## Roughness correction to the van der Waals energy at a fixed mean gap

Two rough bodies face each other, with their mean planes a distance $D$ apart. Their heights have the rms values $\sigma_1$ and $\sigma_2$ and are uncorrelated. To second order in the heights, their van der Waals energy per projected area is

$$
E=-\frac{A}{12\pi D^2}\left[1+\frac{3(\sigma_1^2+\sigma_2^2)}{D^2}\right],
$$

where $A$ is the Hamaker constant. The derivation starts from a pair attraction between atoms and needs no condition on the slopes. A second route, for gently sloping surfaces, replaces the pair attraction by the energy law of flat surfaces.

### 1. Premises and conventions

**Geometry.** Let $\mathbf x$ be the position in the mean planes, which lie at $z=0$ and $z=D$. Body 1 fills $z<h_1(\mathbf x)$ and body 2 fills $z>D-h_2(\mathbf x)$. Both heights are single-valued and count as positive when they point into the gap. Both bodies extend without limit away from the gap.

**Averages.** Angle brackets denote the average over $\mathbf x$ on an area that grows without limit. The averages are assumed to exist and to be unchanged by a lateral shift. The mean planes are defined by $\langle h_1\rangle=\langle h_2\rangle=0$, and the roughnesses by $\sigma_i^2=\langle h_i^2\rangle$. The distance $D$ is held fixed when rough and flat surfaces are compared.

**No contact.** The heights are bounded, $|h_1|\le H_1$ and $|h_2|\le H_2$, with $H=H_1+H_2<D$.

**No correlation.** For every lateral shift $\mathbf r$,

$$
c(\mathbf r)=\langle h_1(\mathbf x)\,h_2(\mathbf x+\mathbf r)\rangle=0 .
$$

**Interaction.** An atom of body 1 and an atom of body 2 at distance $R$ have the energy $-C/R^6$, with $C>0$. These energies add, retardation is left out, and the gap is empty. The atoms are treated as continua of uniform number densities $n_1$ and $n_2$. The Hamaker constant is $A=\pi^2Cn_1n_2$. The energy is zero at infinite separation.

### 2. The energy of two rough bodies

Take a column of body 1 at $\mathbf x$ and a column of body 2 at $\mathbf x+\mathbf r$. Let $u\ge0$ be the depth of an atom below the surface of the first column, and $v\ge0$ the depth below the surface of the second. The vertical distance between the two atoms is then

$$
(D-h_2+v)-(h_1-u)=D-\eta+u+v,\qquad \eta=h_1(\mathbf x)+h_2(\mathbf x+\mathbf r).
$$

With $g=D-\eta$ and $r=|\mathbf r|$, the sum over both depths is

$$
F(r,g)=\int_0^\infty\! du\int_0^\infty\! dv\,\frac{1}{[r^2+(g+u+v)^2]^3}.
$$

The integrand depends on the depths through $s=g+u+v$ alone. At a given $s$, the depth $u$ runs from $0$ to $s-g$, and $v$ is then fixed. Hence

$$
F(r,g)=\int_g^\infty\frac{s-g}{(r^2+s^2)^3}\,ds .
$$

The energy per projected area is the average over $\mathbf x$ of the sum over all shifts. Since $Cn_1n_2=A/\pi^2$,

$$
E=-\frac{A}{\pi^2}\left\langle\int d^2r\,F(r,D-\eta)\right\rangle
=-\frac{A}{\pi^2}\int d^2r\,\langle F(r,D-\eta)\rangle .
$$

The exchange of average and integral is justified as follows. $F$ is positive and decreases as $g$ grows, so $0<F(r,D-\eta)\le F(r,D-H)$. This bound does not depend on $\mathbf x$, and the next section shows that its integral over $\mathbf r$ is finite. Dominated convergence then permits the exchange.

### 3. Flat surfaces

The integral over the shifts is done first, at fixed $s$:

$$
\int\frac{d^2r}{(r^2+s^2)^3}=2\pi\int_0^\infty\frac{r\,dr}{(r^2+s^2)^3}
=2\pi\left[-\frac{1}{4(r^2+s^2)^2}\right]_0^\infty=\frac{\pi}{2s^4}.
$$

The integrand of $F$ is nonnegative, so the order of integration may be changed:

$$
\int d^2r\,F(r,g)=\frac{\pi}{2}\int_g^\infty\frac{s-g}{s^4}\,ds
=\frac{\pi}{2}\left(\frac{1}{2g^2}-\frac{1}{3g^2}\right)=\frac{\pi}{12g^2}.
$$

For flat surfaces $\eta=0$ and $g=D$, which gives

$$
E_0=-\frac{A}{\pi^2}\,\frac{\pi}{12D^2}=-\frac{A}{12\pi D^2}.
$$

### 4. Expansion in the heights

Fix $\mathbf r$ and write $\varphi(\eta)=F(r,D-\eta)$. Differentiating the single integral for $F$ gives

$$
\varphi'(\eta)=\int_{D-\eta}^\infty\frac{ds}{(r^2+s^2)^3},\qquad
\varphi''(\eta)=\frac{1}{[r^2+(D-\eta)^2]^3}.
$$

In the first derivative the boundary term vanishes, because the factor $s-g$ is zero at $s=g$. Taylor's theorem with integral remainder reads

$$
\varphi(\eta)=\varphi(0)+\eta\,\varphi'(0)+\int_0^\eta(\eta-t)\,\varphi''(t)\,dt .
$$

For $|t|\le H<D$ the function $\varphi''(t)$ increases with $t$, so it lies between $\varphi''(-H)$ and $\varphi''(H)$. The weight $(\eta-t)\,dt$ is nonnegative along the path of integration for either sign of $\eta$, and its integral is $\eta^2/2$. Therefore

$$
\frac{\eta^2}{2}\,\varphi''(-H)\le\varphi(\eta)-\varphi(0)-\eta\,\varphi'(0)\le\frac{\eta^2}{2}\,\varphi''(H).
$$

Now average over $\mathbf x$ at fixed $\mathbf r$. The mean planes give $\langle\eta\rangle=0$, so the linear term drops out. The absence of correlation gives

$$
\langle\eta^2\rangle=\sigma_1^2+\sigma_2^2+2c(\mathbf r)=\sigma_1^2+\sigma_2^2 ,
$$

which is the same for every $\mathbf r$. What remains is to integrate $\varphi''(\pm H)$ over the shifts. The first integral of Section 3, with $s=D\mp H$, gives

$$
\int d^2r\,\varphi''(\pm H)=\frac{\pi}{2(D\mp H)^4}.
$$

Division by the flat value $\pi/(12D^2)$ turns the inequality into bounds on the energy ratio:

$$
\frac{3(\sigma_1^2+\sigma_2^2)}{D^2}\left(1+\frac HD\right)^{-4}
\le\frac{E}{E_0}-1\le
\frac{3(\sigma_1^2+\sigma_2^2)}{D^2}\left(1-\frac HD\right)^{-4}.
$$

Let all heights shrink by a common factor at fixed $D$. Then $H/D\to0$, and both factors in parentheses tend to 1. The correction divided by $3(\sigma_1^2+\sigma_2^2)/D^2$ is squeezed to 1, so that to second order

$$
E=-\frac{A}{12\pi D^2}\left[1+\frac{3(\sigma_1^2+\sigma_2^2)}{D^2}\right].
$$

The lower bound is positive whenever at least one surface is rough. Under the premises used, uncorrelated roughness therefore strengthens the attraction at a fixed mean gap. The reason is that the magnitude of the energy, given by the positive sum $F$, is a convex function of the gap, since $\varphi''>0$: an approach by a given height adds more attraction than a retreat by the same height removes.

### 5. Gently sloping surfaces without additive pair energies

The same correction follows from a different premise on the interaction. Let the slopes be so gentle that each patch contributes the flat-surface energy at its own local gap, and let that energy be $-A/(12\pi g^2)$ over the range of local gaps. The constant $A$ is then the coefficient of this flat law, whatever its microscopic origin. With $\eta_0=h_1(\mathbf x)+h_2(\mathbf x)$,

$$
E=-\frac{A}{12\pi}\left\langle\frac{1}{(D-\eta_0)^2}\right\rangle .
$$

The derivatives of $(D-\eta_0)^{-2}$ with respect to $\eta_0$ are $2(D-\eta_0)^{-3}$ and $6(D-\eta_0)^{-4}$. The expansion is

$$
\frac{1}{(D-\eta_0)^2}=\frac{1}{D^2}\left[1+\frac{2\eta_0}{D}+\frac{3\eta_0^2}{D^2}+\dots\right].
$$

The linear term averages to zero. The quadratic term averages to $3(\sigma_1^2+\sigma_2^2)/D^2$ if $c(0)=0$. The second derivative again increases with $\eta_0$, so the argument of Section 4 applies and yields the same two bounds. On this route the correlation has to vanish at zero shift, and no condition on other shifts enters.

### 6. Where correlation and slope enter

Return to additive pair energies and let $c(\mathbf r)$ differ from zero. The second-order term of $\varphi$ is $\eta^2\varphi''(0)/2$, with $\varphi''(0)=(r^2+D^2)^{-3}$. Averaging and integrating as before gives, to second order,

$$
\frac{E}{E_0}-1=\frac{3}{D^2}\left[\sigma_1^2+\sigma_2^2+2\int d^2r\,W(r)\,c(\mathbf r)\right],
\qquad W(r)=\frac{2D^4}{\pi(r^2+D^2)^3}.
$$

By the first integral of Section 3, the weight $W$ integrates to 1. The interaction thus averages the correlation over lateral shifts, with $D$ as the length scale.

A pair of mating surfaces shows the role of the slope. Let $h_1=\sqrt2\,\sigma\cos(\mathbf k\cdot\mathbf x)$ and $h_2=-h_1$, so that each crest faces a trough. Both roughnesses equal $\sigma$, and $c(\mathbf r)=-\sigma^2\cos(\mathbf k\cdot\mathbf r)$. The required transform of $W$ follows from the representation

$$
\frac{1}{(r^2+D^2)^3}=\frac12\int_0^\infty t^2e^{-t(r^2+D^2)}\,dt
$$

and the Gaussian integral $\int d^2r\,e^{-tr^2}\cos(\mathbf k\cdot\mathbf r)=(\pi/t)\,e^{-k^2/(4t)}$. Together they give

$$
\int d^2r\,W(r)\cos(\mathbf k\cdot\mathbf r)
=D^4\int_0^\infty t\,e^{-tD^2-k^2/(4t)}\,dt=\frac{(kD)^2}{2}K_2(kD),
$$

where $K_2$ is the modified Bessel function of the second kind; the last step is its standard integral representation. The correction for mating surfaces is therefore

$$
\frac{E}{E_0}-1=\frac{6\sigma^2}{D^2}\left[1-\frac{(kD)^2}{2}K_2(kD)\right].
$$

For $kD\to0$ the Bessel term tends to 1 and the correction vanishes. This agrees with the local-gap premise, since the local gap of these surfaces equals $D$ everywhere. The rms slope of each surface is $m=k\sigma$, so $kD=mD/\sigma$. For these surfaces, the slope is gentle in the sense of Section 5 when $m\ll\sigma/D$. For uncorrelated surfaces the integral over $W c$ is zero at any slope, which is why no slope condition appeared in Section 4.

### 7. A case summed to all orders

A pair of ridged surfaces tests the expansion. Let $h_1$ be a triangular wave along one lateral direction and $h_2$ a triangular wave along the perpendicular direction, both of amplitude $a<D/2$. Each height is uniformly distributed between $-a$ and $a$, so

$$
\sigma^2=\frac{1}{2a}\int_{-a}^{a}h^2\,dh=\frac{a^2}{3}.
$$

The two heights depend on different coordinates. Their joint distribution is thus the product of the two uniform distributions, for every shift $\mathbf r$. The average in Section 2 then runs over the same distribution of $\eta$ for all $\mathbf r$, and the integral over $\mathbf r$ can be done first at fixed $\eta$. By Section 3 it equals $\pi/[12(D-\eta)^2]$, hence

$$
\frac{E}{E_0}=\frac{D^2}{4a^2}\int_{-a}^{a}dh_2\int_{-a}^{a}\frac{dh_1}{(D-h_1-h_2)^2}.
$$

The inner integral is

$$
\frac{1}{D-a-h_2}-\frac{1}{D+a-h_2}.
$$

Integration over $h_2$ gives $\ln[D/(D-2a)]-\ln[(D+2a)/D]$. With $q=4a^2/D^2=12\sigma^2/D^2$ the result is

$$
\frac{E}{E_0}=-\frac{\ln(1-q)}{q}=1+\frac q2+\frac{q^2}{3}+\dots
=1+\frac{6\sigma^2}{D^2}+\frac{48\sigma^4}{D^4}+\dots
$$

The second-order term is $3(\sigma^2+\sigma^2)/D^2$, as derived in Section 4. All further terms are positive, so for these ridges the second-order formula gives a lower bound on the strength of the attraction.

### 8. Numerical illustration: two sputtered gold films

Two sputtered gold films face each other across an empty gap. They are modelled as half-spaces with uncorrelated rms roughnesses of 1.0 nm and 1.0 nm at a mean gap of 10 nm. The Hamaker constant is an assumed parameter, $A=$ 4.0 × 10⁻¹⁹ J, so the energies below are those of the model.

The flat-surface energy is

$E_0=-A/(12\pi D^2)=$ −1.06 × 10⁻⁴ J/m².

The relative correction is

$3(\sigma_1^2+\sigma_2^2)/D^2=$ 6 percent.

The energy of the rough films to second order is

$E=$ −1.12 × 10⁻⁴ J/m².

The relative correction does not contain $A$, so the assumed value affects the two energies and leaves the percentage unchanged.

The ridged surfaces of Section 7 show what the higher orders add for one assumed height profile. At the same roughness their amplitude is $a=\sqrt3\,\sigma=$ 1.73 nm, and the sum to all orders gives a correction of 6.53 percent. With $H=2a$, this value lies between the bounds of Section 4, which are 1.83 percent and 32.9 percent.

The mean gap $D$ is varied in the figure, which shows the relative correction for the ridged surfaces to all orders and to second order, with both roughnesses held at 1 nm. The two curves nearly coincide at wide gaps. As the gap narrows, both rise, and the sum to all orders pulls increasingly far above the second-order formula.

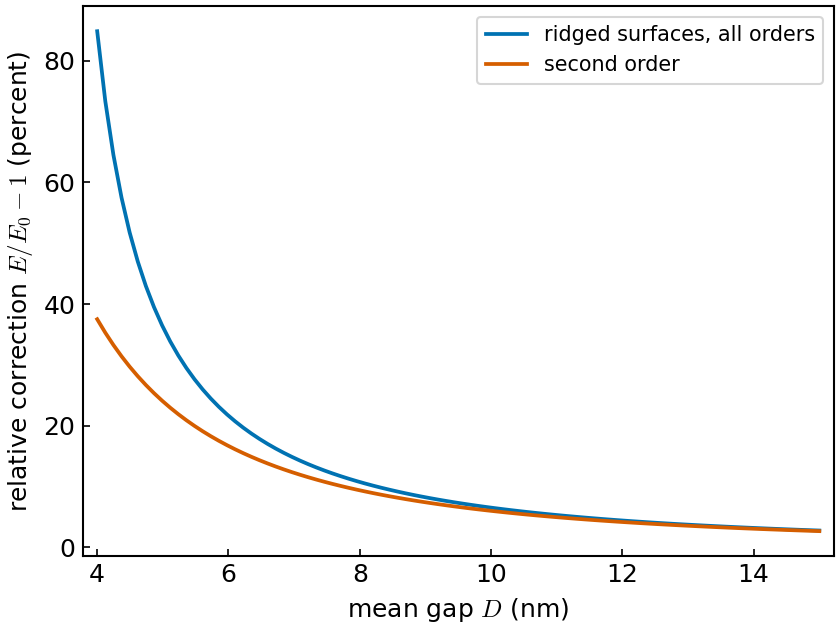

